CHARGE AND TWO-PART CURRENT PULSE OF ONE PASSIVELY QUENCHED MICROCELL

The annotated result: an avalanche diode of capacitance Cd is fed through a quench resistor Rq with a parasitic capacitance Cq in parallel. Biased at an overvoltage V, the cell sends the charge

Q = V(Cd + Cq)

through a low-impedance load each time it fires. The fraction Cq/(Cd + Cq) arrives promptly. The rest follows as an exponential tail with the time constant τ = Rq(Cd + Cq).

CIRCUIT AND SIGNS

[1] At “a cell”
From the supply to ground the elements are in series: an ideal source of voltage Vbr + V, the load, the quench branch (Rq and Cq in parallel), a node, and the diode. Vbr is the breakdown voltage. The diode is the capacitance Cd in parallel with a path that carries the avalanche current ia while the avalanche lasts and no current otherwise. Current is counted positive from the supply towards ground, and iL is the load current.

[2] At “low-impedance load”
In both derivations the load impedance is zero. The quench branch then starts at the fixed potential Vbr + V. Let u(t) be the drop of the diode voltage below its resting value, so that the node stands at Vbr + V − u. The voltage across the quench branch is u itself.

[3] At “overvoltage V”
V is the excess of the resting diode voltage over Vbr. The avalanche is taken to stop when the diode voltage has fallen to Vbr, which means u = V. This premise sets the size of the pulse; the circuit alone does not.

[4] The two equations behind everything
The load current is the current through the quench branch:

iL = u/Rq + Cq du/dt   (A)

At the node it divides between the avalanche path and the diode capacitance. The latter takes Cd d(Vbr + V − u)/dt = −Cd du/dt, so

iL = ia − Cd du/dt   (B)

At rest ia = 0 and du/dt = 0. Equation (B) gives iL = 0, and (A) then gives u = 0: the full bias stands across the diode.

[5] Why the neighbours do not appear
All cells of an array share the two terminals. With a zero-impedance load the terminal voltage stays constant, so a resting neighbour sees no change and draws no current. The load current is that of the firing cell.

FIRST DERIVATION: COUNTING CHARGE IN TIME

[6] At “promptly”
Let the avalanche last from t = 0 to t = t0, with u going from 0 to V and staying between these values. Integrating (A) over this interval gives the charge that has passed the load:

Q1 = CqV + (1/Rq) ∫ u dt, from 0 to t0.

The last term lies between 0 and Vt0/Rq. With t0 → 0 at fixed V it vanishes, and

Q1 = CqV.

The prompt charge is thus the charge needed to bring Cq from zero voltage to V. It crosses the load because Cq is in series with it.

[7] Where the charge of Cd goes in the first instant
During the avalanche Cd loses the charge CdV. That charge flows through the avalanche path, in a loop inside the diode, and does not cross the load. Integrating (B) shows the same: the avalanche path carries Q1 + CdV, which is V(Cd + Cq) in the short-avalanche limit, while the load has so far seen CqV.

[8] At “exponential tail”
After the avalanche ia = 0. Equating the right-hand sides of (A) and (B) gives

u/Rq + Cq du/dt = −Cd du/dt,

and therefore

du/dt = −u/τ, with τ = Rq(Cd + Cq).

Counting t from the end of the avalanche, where u = V, the solution is

u = V exp(−t/τ).

Equation (B) turns this into the load current

iL = −Cd du/dt = (VCd/τ) exp(−t/τ).

[9] Why the capacitances add in τ
Along the path from supply to ground Cq and Cd are in series, which may suggest CdCq/(Cd + Cq). The resistor, however, relaxes the node. Each capacitance joins that node to a fixed potential: Cq to the supply side, Cd to ground. A change of the node voltage must charge both, so they add.

[10] At “charge V(Cd + Cq)”
The tail carries

Q2 = ∫ iL dt = −Cd ∫ du = CdV,

since u runs from V back to 0. The sum is

Q = Q1 + Q2 = CqV + CdV = V(Cd + Cq),

and the prompt share is Q1/Q = Cq/(Cd + Cq). This completes the first derivation.

[11] Why the tail does not start at V/Rq
At the start of the tail the resistor does carry V/Rq. The load carries less:

iL(0+) = VCd/τ = (V/Rq) · Cd/(Cd + Cq).

The difference is supplied by Cq, which discharges through Rq in a closed loop beside the load. Over the whole tail the resistor passes ∫ u/Rq dt = Vτ/Rq = V(Cd + Cq). Of this, CqV comes from Cq and CdV comes through the load. Taking V/Rq as the initial load current and adding the prompt charge would count CqV twice.

SECOND DERIVATION: TRANSFER FUNCTION OF A CURRENT SOURCE

[12] The changed point of view
Now the avalanche is an external current source that drives a linear network at rest. For changes from the resting state, every constant voltage source acts as a short circuit. The node is then joined to a common reference by two admittances: sCd for the diode and

Y(s) = 1/Rq + sCq

for the quench branch with its zero-impedance load. Here s is the Laplace variable, and capital letters U, Ia and IL denote transforms taken from t = 0−, so that an impulse at t = 0 is included.

[13] The current divider
The source current Ia produces the drop

U = Ia/(sCd + Y).

The part in the quench branch is the load current, IL = YU. The transfer function is

H(s) = IL/Ia = Y/(sCd + Y) = (1 + sRqCq)/(1 + sτ),

with τ = Rq(Cd + Cq). The time constant appears as the pole of H at s = −1/τ.

[14] How large is the source?
Let the avalanche be an impulse, ia = Qa δ(t), where Qa is still unknown. Its transform is Qa, so

U = QaRq/(1 + sτ).

The initial-value theorem holds for this rational function, whose denominator has a higher degree than its numerator. It gives

u(0+) = lim sU (s → ∞) = QaRq/τ = Qa/(Cd + Cq).

The avalanche stops at u = V, hence

Qa = V(Cd + Cq).

[15] At “two-part”
Numerator and denominator of H have the same degree, so division leaves a constant:

H = Cq/(Cd + Cq) + [Cd/(Cd + Cq)] · 1/(1 + sτ).

To check, put both terms over 1 + sτ. The numerator becomes [Cq(1 + sτ) + Cd]/(Cd + Cq) = 1 + sRqCq, as required.

A constant transforms back to an impulse, and 1/(1 + sτ) to exp(−t/τ)/τ for t > 0. Multiplication by Qa gives

iL(t) = CqV δ(t) + (VCd/τ) exp(−t/τ).

The first term is the prompt part, the second the tail. The limit of H for s → ∞ is the prompt share Cq/(Cd + Cq).

[16] The total without an integral over the pulse
The value of a transform at s = 0 is the time integral. Since H(0) = 1, the load receives the full source charge Qa = V(Cd + Cq). This completes the second derivation. The relation H(0) = 1 also holds for a source current of any shape with finite total charge: the network delays part of the charge and loses none.

NUMBERS FOR A MODEL CELL

[17] Charge and time constant
Take a 100 µm cell with Cd = 350 fF and a metal-film resistor of Rq = 100 kΩ. Let the parallel capacitance be an assumed Cq = 50 fF and the overvoltage an assumed V = 3 V. The results belong to this model cell:

Total charge: 1200 fC, or 7.49 × 10⁶ elementary charges
Prompt charge: 150 fC, a share of 12.5 percent
Tail charge: 1050 fC
Time constant: 40 ns
Load current at the start of the tail: 26.2 µA
Resistor current at the same instant: 30 µA

[18] How long to integrate
By the time t the load has received the fraction

f = 1 − [Cd/(Cd + Cq)] exp(−t/τ)

of the charge. Solving for t gives, for f at or above the prompt share,

t = τ ln{Cd/[(Cd + Cq)(1 − f)]}.

For the model cell, 95 percent of the charge has arrived after 114 ns.

The load charge starts at the prompt value CqV and climbs ever more slowly towards the total V(Cd + Cq). The curve is fQ against the time t after a short avalanche, for Cd = 350 fF, Cq = 50 fF, Rq = 100 kΩ and V = 3 V. The vertical line marks the time at which 95 percent has arrived.

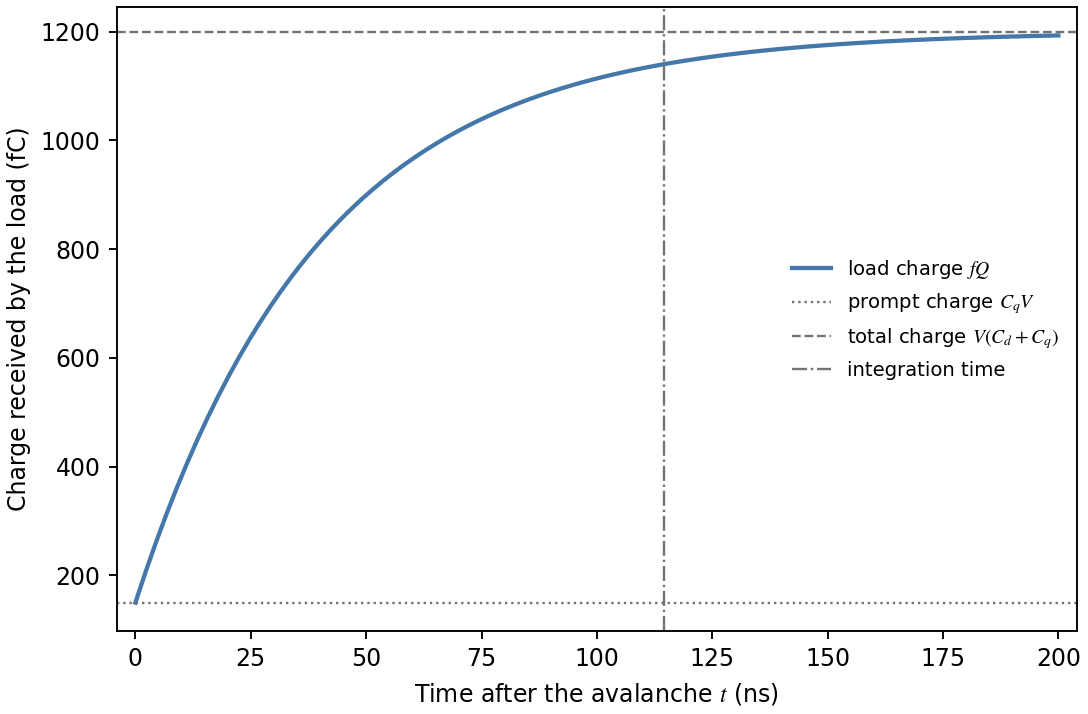

WHAT EACH ROUTE ASSUMES

[19] Common to both
The supply is ideal and the load impedance is zero. Rq and Cq are constant. The cell starts at rest, the avalanche stops at u = V, and the diode carries no avalanche current during recovery. The avalanche is short compared with τ, in the sense of the limit t0/τ → 0.

[20] Particular to the first route
Charge counting needs u to stay between 0 and V during the avalanche; it does not need the shape of ia. Nor does the charge count need a constant Cd. If the diode capacitance is a function C(u), the tail charge becomes the integral of C(u) du from 0 to V, and the prompt charge remains CqV. A constant Cd is needed for the exponential: with C(u) the recovery obeys du/dt = −u/{Rq[C(u) + Cq]}, whose relative rate changes with u whenever C does.

[21] Particular to the second route
The transfer function needs linearity, hence a constant Cd from the outset. It also takes the avalanche as an impulse whose charge is fixed afterwards by the voltage drop. In return, the same H gives the load current for any prescribed ia by convolution.

[22] What a finite avalanche changes
Let ia be constant, Qa/t0, during the avalanche. Equations (A) and (B) combine to

(Cd + Cq) du/dt + u/Rq = Qa/t0,

with the solution u = (QaRq/t0)[1 − exp(−t/τ)] from rest. Setting u(t0) = V gives

Qa = V(Cd + Cq) · x/[1 − exp(−x)], with x = t0/τ.

The factor tends to 1 for x → 0. For an assumed t0 = 200 ps it raises the charge of the model cell by 0.250 percent. The excess is charge that the resistor passes while the avalanche is still running.

By (B), the load receives Qa − CdV during t0. Its mean current in that interval is 765 µA, above the initial tail current of comment [17]. The prompt part therefore has the smaller charge and the larger current in this model. Its height depends on t0; its charge tends to CqV as t0 → 0.

[23] What “low-impedance” has to mean
Put a resistance RL in series with the quench branch as the load. With Zq = Rq/(1 + sRqCq) the current divider becomes

H = 1/[1 + sCd(Zq + RL)] = (1 + sRqCq)/(1 + sS + s²P),

where S = τ + RLCd and P = RLRqCdCq. The denominator is (1 + sτf)(1 + sτs), so the two time constants have the sum S and the product P. The shorter one is

τf = 2P/[S + √(S² − 4P)].

For RL → 0 the longer one tends to τ, and τf/RL tends to CdCq/(Cd + Cq). The series combination dismissed in comment [9] thus does appear, as the capacitance that the load resistance has to charge.

[24] The order of the two limits
With RL > 0 an ideal impulse gives u(0+) = Qa/Cd, because Cq sits behind RL and takes no charge in zero time. Stopping at u = V would then require Qa = CdV, and H(0) = 1 would give a total load charge of CdV as well. The stated result V(Cd + Cq) belongs to the opposite order: first RL → 0, then t0 → 0. The time scales must therefore obey τf ≪ t0 ≪ τ. For an assumed load of RL = 50 Ω the model cell has τf = 2.19 ps, t0 = 200 ps and τ = 40 ns, in the required order.